# Where the ohmic and Mott–Gurney asymptotes of a diamond p⁺pp⁺ layer cross, measured against punch-through

A boron-doped diamond layer of length $L$ lies between two p⁺ contacts. The premises are:

- all acceptors are ionised, with uniform density $N$ and no compensation;
- there are no traps, the mobility $\mu$ is constant, and holes move by drift alone;
- the contact at $x=0$ supplies holes without limit, so the field there is zero.

Current and field $E$ point along $+x$, $q>0$ is the elementary charge, $p$ is the hole density and $\varepsilon=\varepsilon_r\varepsilon_0$. Then

$$J=q\mu pE,\qquad \varepsilon\frac{dE}{dx}=q(p-N).$$

## Step 1: remove the parameters

Measure position in $L$, density in $N$, field in $qNL/\varepsilon$, voltage in $V_0=qNL^2/\varepsilon$ and current density in $J_0=q^2\mu N^2L/\varepsilon$. With $\xi=x/L$ and scaled density $n$, field $F$, current $j$ and voltage $v$,

$$j=nF,\qquad \frac{dF}{d\xi}=n-1,\qquad v=\int_0^1F\,d\xi .$$

**Predict:** which parameters can the ratio of two characteristic voltages still contain?

None: the scaled equations hold no material parameter.

## Step 2: three field shapes

The smallest model uses one field shape for each regime.

**Neutral layer.** Set $n=1$ and release the contact condition. The field is constant, $F=j$, so $j=v$.

**Injected charge alone.** Drop the acceptor term $-1$ and keep $F(0)=0$. Then $F\,dF/d\xi=j$.

**Predict:** how does $F$ grow with $\xi$, and what power of $v$ does $j$ follow?

Integration gives $F=\sqrt{2j\xi}$ and $v=\tfrac23\sqrt{2j}$, hence $j=\tfrac98v^2$, the Mott–Gurney law.

**Acceptor charge alone.** Replace the injecting contact at $x=0$ by a blocking junction and set $n=0$. At punch-through the field just vanishes at the far end: $F=1-\xi$, so $v=\tfrac12$. This is the total electrostatic drop across the layer, built-in part included.

## Step 3: cross the asymptotes

**Predict:** does the crossing lie below or above $v=\tfrac12$?

Setting $v=\tfrac98v^2$ with $v>0$ gives $v=\tfrac89$, which lies above. In physical units,

$$J_\Omega=\frac{qN\mu V}{L},\qquad J_{MG}=\frac{9\varepsilon\mu V^2}{8L^3},$$

$$V_x=\frac{8qNL^2}{9\varepsilon},\qquad V_{pt}=\frac{qNL^2}{2\varepsilon},\qquad \boxed{\frac{V_x}{V_{pt}}=\frac{16}{9}}$$

Since $J_\Omega/J_{MG}=V_x/V$, the ohmic asymptote at $V_{pt}$ is still $16/9$ times the Mott–Gurney one.

## Step 4: compare with the full equations

Now keep both charges and $F(0)=0$. Write $F=ju$, so $n=1/u$ and

$$d\xi=j\,\frac{u\,du}{1-u}.$$

Let $w=u(1)$. Integrating position and voltage from $u=0$ to $w$ gives

$$s=-\ln(1-w)-w,\qquad m=s-\frac{w^2}{2},\qquad j=\frac1s,\qquad v=\frac{m}{s^2}.$$

**Predict:** which end of $0<w<1$ is the ohmic one?

- As $w\to1$, $s$ diverges while $w^2/2$ stays bounded. Thus $v\to0$ and $j/v=s/m\to1$: Ohm's law.
- As $w\to0$, $s\approx w^2/2$ and $m\approx w^3/3$. Thus $v\to\infty$ and $j/v^2=s^3/m^2\to\tfrac98$: Mott–Gurney.

Both asymptotes of the small model are therefore those of the full drift equations, and so is their crossing.

Each voltage belongs to one $w$. The slope $du/ds=1/u-1$ falls as $u$ rises, so the mean of $u$ over the layer, $m/s$, exceeds $w/2$. Hence

$$\frac{dv}{dw}=\frac{w}{1-w}\,\frac{ws-2m}{s^3}<0.$$

## Step 5: put in numbers

Take $N$ = 10¹⁴ cm⁻³, $L$ = 10 µm and an assumed mobility of 500 cm²/(V s). The static dielectric constant is 5.7 (compiled value at 300 K, Ioffe Institute), assumed to hold at the temperature of full ionisation. Then

- $V_{pt}$ = 15.9 V;
- $V_x$ = 28.2 V.

**Predict:** at $V_x$, does the full current equal the common value of the asymptotes?

| Voltage | $J_\Omega$ (A/cm²) | $J_{MG}$ (A/cm²) | Full $J$ (A/cm²) |
|---|---:|---:|---:|
| $V_{pt}$ | 127 | 71.5 | 178 |
| $V_x$ | 226 | 226 | 408 |

It does not. At $V_x$ the full solution has $w$ = 0.746 and carries 1.80 times the crossing current. The voltage $V_x$ marks where the asymptotes meet, not a point on the full curve.

The full current stays above both asymptotes, nearing the ohmic one at low voltage and the Mott–Gurney one at high voltage, and it passes well above their crossing at $V_x$. The plot shows the three current densities against voltage on logarithmic axes, with $N$ = 10¹⁴ cm⁻³, $L$ = 10 µm, $\mu$ = 500 cm²/(V s) and $\varepsilon_r$ = 5.7 held fixed.

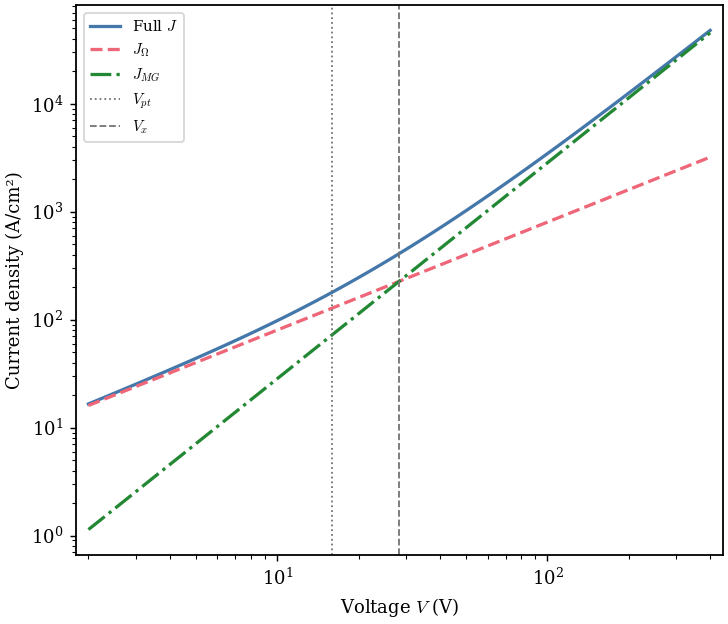

The solution also separates the two voltages physically. Since $0<u<1$, $p=N/u>N$ throughout the injecting layer: it holds excess holes at every voltage and never depletes. $V_{pt}$ belongs to the same layer behind a blocking junction.

**Last prediction:** double $L$ at fixed $N$. What happens to $V_x$, $V_{pt}$ and their ratio?

Both voltages grow fourfold, and the ratio remains $16/9$.